# Loss of a nitride mask during oxidation: solution key

## Problem

A planar silicon nitride mask is oxidised from its upper surface. The nitride that reacts is converted completely to silicon dioxide.

(a) Write a balanced reaction for steam and find how many formula units of oxide one formula unit of nitride yields.

(b) Find the thickness $x_{\rm nit}$ of nitride consumed when an oxide of thickness $x_{\rm ox}$ has formed on the mask.

(c) Find the condition on $x_{\rm ox}$ under which a mask of initial thickness $h$ survives.

(d) The oxide on the nitride follows a linear-parabolic growth law. Find the time at which the mask is used up, and the effect of stripping the oxide partway through the process.

(e) Derive the change in mass per unit area as a check on the thickness relation.

(f) Evaluate the results for a model mask in high-pressure steam.

## Premises and conventions

1. The mask is a uniform, dense film of stoichiometric $\mathrm{Si_3N_4}$ with initial thickness $h$. It carries no oxide at the start.
2. Reacted nitride becomes dense $\mathrm{SiO_2}$, with no intermediate layer. All silicon from the reacted nitride stays in this oxide, and no silicon enters it from the substrate or the gas.
3. The mask area $S$ is constant. Both layers stay uniform in thickness, so all volume change appears along the film normal. Mask edges are left out.
4. $V_{\rm nit}$ is the volume of one mole of $\mathrm{Si_3N_4}$ formula units, and $V_{\rm ox}$ is the volume of one mole of $\mathrm{SiO_2}$ formula units. Both are constants, taken at the process temperature, and all thicknesses refer to that temperature.
5. $x_{\rm ox}$ counts the oxide formed from the mask. Oxide grown on bare silicon beside the mask is not included.
6. The mask "survives" as long as a nitride layer of positive thickness remains.

## (a) Stoichiometry

With ammonia as the nitrogen product, the reaction is

$$\mathrm{Si_3N_4 + 6\,H_2O \longrightarrow 3\,SiO_2 + 4\,NH_3}.$$

Each side contains 3 silicon, 4 nitrogen, 12 hydrogen and 6 oxygen atoms, so the equation is balanced.

The factor needed below follows from silicon alone. One formula unit of nitride contains three silicon atoms, and one formula unit of oxide contains one. By premise 2 every silicon atom passes into the oxide, so one $\mathrm{Si_3N_4}$ yields three $\mathrm{SiO_2}$.

This factor does not depend on the form in which nitrogen leaves. If the products are nitrogen and hydrogen, the balanced equation is

$$\mathrm{Si_3N_4 + 6\,H_2O \longrightarrow 3\,SiO_2 + 2\,N_2 + 6\,H_2},$$

and the yield of oxide is again three.

## (b) Nitride consumed

Let $n$ be the number of moles of $\mathrm{Si_3N_4}$ that have reacted. They occupied a slab of area $S$ and thickness $x_{\rm nit}$, so

$$S\,x_{\rm nit}=n\,V_{\rm nit}.$$

By part (a) they produced $3n$ moles of $\mathrm{SiO_2}$. By premise 3 this oxide occupies the same area $S$, so

$$S\,x_{\rm ox}=3n\,V_{\rm ox}.$$

The second equation gives $n=S\,x_{\rm ox}/(3V_{\rm ox})$. Inserting this into the first and dividing by $S$ gives

$$\boxed{x_{\rm nit}=\frac{V_{\rm nit}}{3V_{\rm ox}}\,x_{\rm ox}}$$

It is convenient to define the volume ratio

$$r=\frac{3V_{\rm ox}}{V_{\rm nit}},\qquad x_{\rm ox}=r\,x_{\rm nit}.$$

The number $r$ is the volume of oxide made from unit volume of nitride. The constant area turns this volume ratio into a thickness ratio. If the oxide instead spread to an area $S'$, its volume balance would read $S'x_{\rm ox}=r\,S\,x_{\rm nit}$, and the thickness ratio would become $rS/S'$. Premise 3 sets $S'=S$.

**Position of the two interfaces.** Measure height $z$ upward from the fixed base of the mask. The boundary between nitride and oxide lies at

$$z_{\rm i}=h-x_{\rm nit}=h-\frac{x_{\rm ox}}{r}.$$

The outer oxide surface lies one oxide thickness higher:

$$z_{\rm s}=z_{\rm i}+x_{\rm ox}=h+\left(1-\frac1r\right)x_{\rm ox}.$$

For $r>1$ the outer surface rises while the nitride beneath it becomes thinner. An increase in total film thickness is therefore compatible with loss of the mask.

## (c) Survival condition

The nitride left under the oxide has thickness

$$h_{\rm left}=h-x_{\rm nit}=h-\frac{V_{\rm nit}}{3V_{\rm ox}}\,x_{\rm ox}.$$

Survival means $h_{\rm left}>0$. Since $V_{\rm nit}$ and $V_{\rm ox}$ are positive, multiplying the inequality by $3V_{\rm ox}/V_{\rm nit}$ preserves its direction. Hence

$$\boxed{x_{\rm ox}<x^*=\frac{3V_{\rm ox}}{V_{\rm nit}}\,h=r\,h}$$

At $x_{\rm ox}=x^*$ the remaining nitride thickness is zero. All silicon of the mask is then in the oxide, so $x^*$ is also the greatest oxide thickness that the mask can supply.

If a residual nitride thickness $h_{\rm min}$ is required at the end of the process, the condition $h_{\rm left}\ge h_{\rm min}$ gives

$$x_{\rm ox}\le r\,(h-h_{\rm min}).$$

## (d) Time to consume the mask

Take as a further premise that, at constant temperature and steam pressure, the oxide on the nitride grows according to

$$\frac{dx_{\rm ox}}{dt}=\frac{B}{A+2x_{\rm ox}},\qquad x_{\rm ox}(0)=0,$$

with positive constants $A$ and $B$. These constants belong to oxidation of the nitride surface. The law applies while nitride remains.

Separating the variables and integrating from the start of oxidation gives

$$\int_0^{x_{\rm ox}}(A+2x)\,dx=B\int_0^t dt',\qquad x_{\rm ox}^2+A\,x_{\rm ox}=B\,t.$$

The quadratic equation has one non-negative root:

$$x_{\rm ox}(t)=\frac{-A+\sqrt{A^2+4Bt}}{2}.$$

The growth rate is positive, so $x_{\rm ox}$ increases with time and reaches $x^*=rh$ once. Inserting this thickness into the integrated law gives the time at which the mask is consumed:

$$\boxed{t^*=\frac{r^2h^2+A\,r\,h}{B}}$$

The mask survives for $t<t^*$. For a prescribed process time $t$, part (c) equivalently requires an initial mask thickness

$$h>\frac{x_{\rm ox}(t)}{r}.$$

**Effect of mask thickness.** Doubling $h$ at fixed $r$, $A$ and $B$ changes the lifetime by the factor

$$\frac{t^*(2h)}{t^*(h)}=\frac{4r^2h^2+2Arh}{r^2h^2+Arh}=2+\frac{2rh}{rh+A}.$$

The last fraction lies between 0 and 2. Doubling the mask thickness therefore multiplies its lifetime by a factor between 2 and 4.

**Effect of stripping the oxide.** Suppose the oxide is removed after a time $t_1$ without removing nitride, and oxidation then continues for a time $t_2$ from a bare nitride surface. Let the two oxides have thicknesses $x_1$ and $x_2$. They obey

$$x_1^2+A x_1=Bt_1,\qquad x_2^2+A x_2=Bt_2.$$

The silicon balance of part (b) holds in each step, so the total nitride loss is $(x_1+x_2)/r$. The survival condition is accordingly $x_1+x_2<rh$, even though the oxide present at the end has thickness $x_2$.

Adding the two growth equations and completing the square gives

$$(x_1+x_2)^2+A(x_1+x_2)=B(t_1+t_2)+2x_1x_2.$$

An uninterrupted oxidation of the same total time has thickness $x_{12}$ with

$$x_{12}^2+A x_{12}=B(t_1+t_2).$$

Since $2x_1x_2>0$ and $x^2+Ax$ increases for $x>0$, it follows that $x_1+x_2>x_{12}$. Under this growth law, stripping the oxide partway through increases the total nitride loss.

## (e) Mass check

Let $M_{\rm nit}$ and $M_{\rm ox}$ be the molar masses of the two formula units, and let $\rho_{\rm nit}$ and $\rho_{\rm ox}$ be their densities. Then

$$V_{\rm nit}=\frac{M_{\rm nit}}{\rho_{\rm nit}},\qquad V_{\rm ox}=\frac{M_{\rm ox}}{\rho_{\rm ox}},\qquad r=\frac{3M_{\rm ox}\,\rho_{\rm nit}}{M_{\rm nit}\,\rho_{\rm ox}}.$$

The change in film mass per unit area is the mass of new oxide minus the mass of consumed nitride:

$$\frac{\Delta m}{S}=\rho_{\rm ox}x_{\rm ox}-\rho_{\rm nit}x_{\rm nit}.$$

From part (b), $\rho_{\rm ox}x_{\rm ox}=3nM_{\rm ox}/S$ and $\rho_{\rm nit}x_{\rm nit}=nM_{\rm nit}/S$. Therefore

$$\frac{\Delta m}{S}=\frac{n}{S}\left(3M_{\rm ox}-M_{\rm nit}\right)=\frac{x_{\rm nit}}{V_{\rm nit}}\left(6M_{\rm O}-4M_{\rm N}\right),$$

where $M_{\rm O}$ and $M_{\rm N}$ are the molar masses of the atoms. The silicon masses cancel. The last bracket is the mass of six oxygen atoms gained minus that of four nitrogen atoms lost, per mole of reacted nitride, as the reaction requires.

## (f) Numerical illustration

Consider a model mask of thickness $h=$ 100 nm in steam at 10 atm and 900 °C. The process lasts 7200 s, without stripping.

The assumed densities at the process temperature are 3.0 g/cm³ for the nitride and 2.2 g/cm³ for the oxide. The assumed growth constants for the nitride surface under these conditions are $A=$ 100 nm and $B=$ 2 nm²/s. The atomic masses used are 28.085 amu for silicon, 14.007 amu for nitrogen and 15.999 amu for oxygen.

**Volume ratio.** The molar volumes are $V_{\rm nit}=$ 46.8 cm³/mol and $V_{\rm ox}=$ 27.3 cm³/mol. They give $r=$ 1.75. Each nanometre of oxide formed thus consumes 0.571 nm of nitride.

**State after the process.** The growth law and the thickness relation give the following values.

| Quantity | Value |
|---|---|
| Oxide formed on the mask, $x_{\rm ox}$ | 80 nm |
| Nitride consumed, $x_{\rm nit}$ | 45.7 nm |
| Nitride remaining, $h_{\rm left}$ | 54.3 nm |
| Rise of the outer surface, $z_{\rm s}-h$ | 34.3 nm |
| Mass gain per unit area, $\Delta m/S$ | 0.0390 g/m² |

**Survival limit.** The mask can supply an oxide of thickness $x^*=$ 175 nm, which is reached at $t^*=$ 2.41 × 10⁴ s. The oxide formed in the process is thinner than $x^*$, so the model mask survives. For the same process time, the initial nitride thickness must exceed 45.7 nm. These values are results for the model with its assumed densities and growth constants.

How do the two interfaces move as the mask is used up? The plot shows their heights $z_{\rm s}$ and $z_{\rm i}$ against the time of uninterrupted oxidation, with $h=$ 100 nm, $r=$ 1.75, $A=$ 100 nm and $B=$ 2 nm²/s held fixed. The outer surface rises throughout, while the nitride between the base and $z_{\rm i}$ thins towards zero at $t^*=$ 2.41 × 10⁴ s.

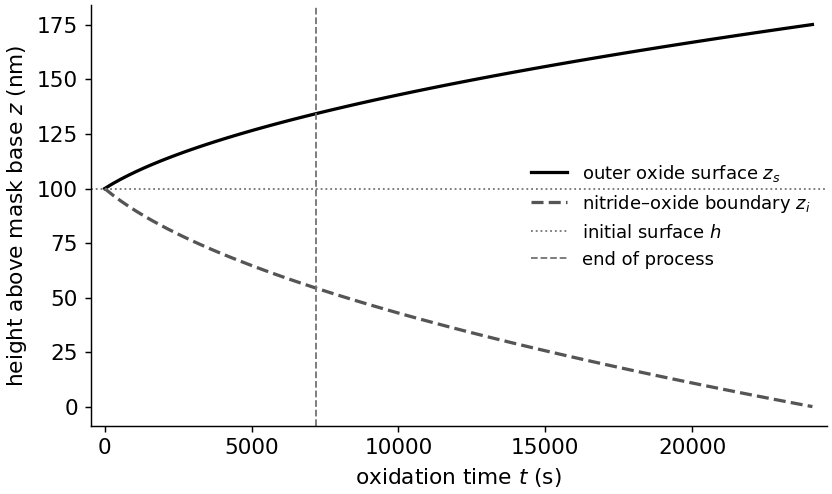

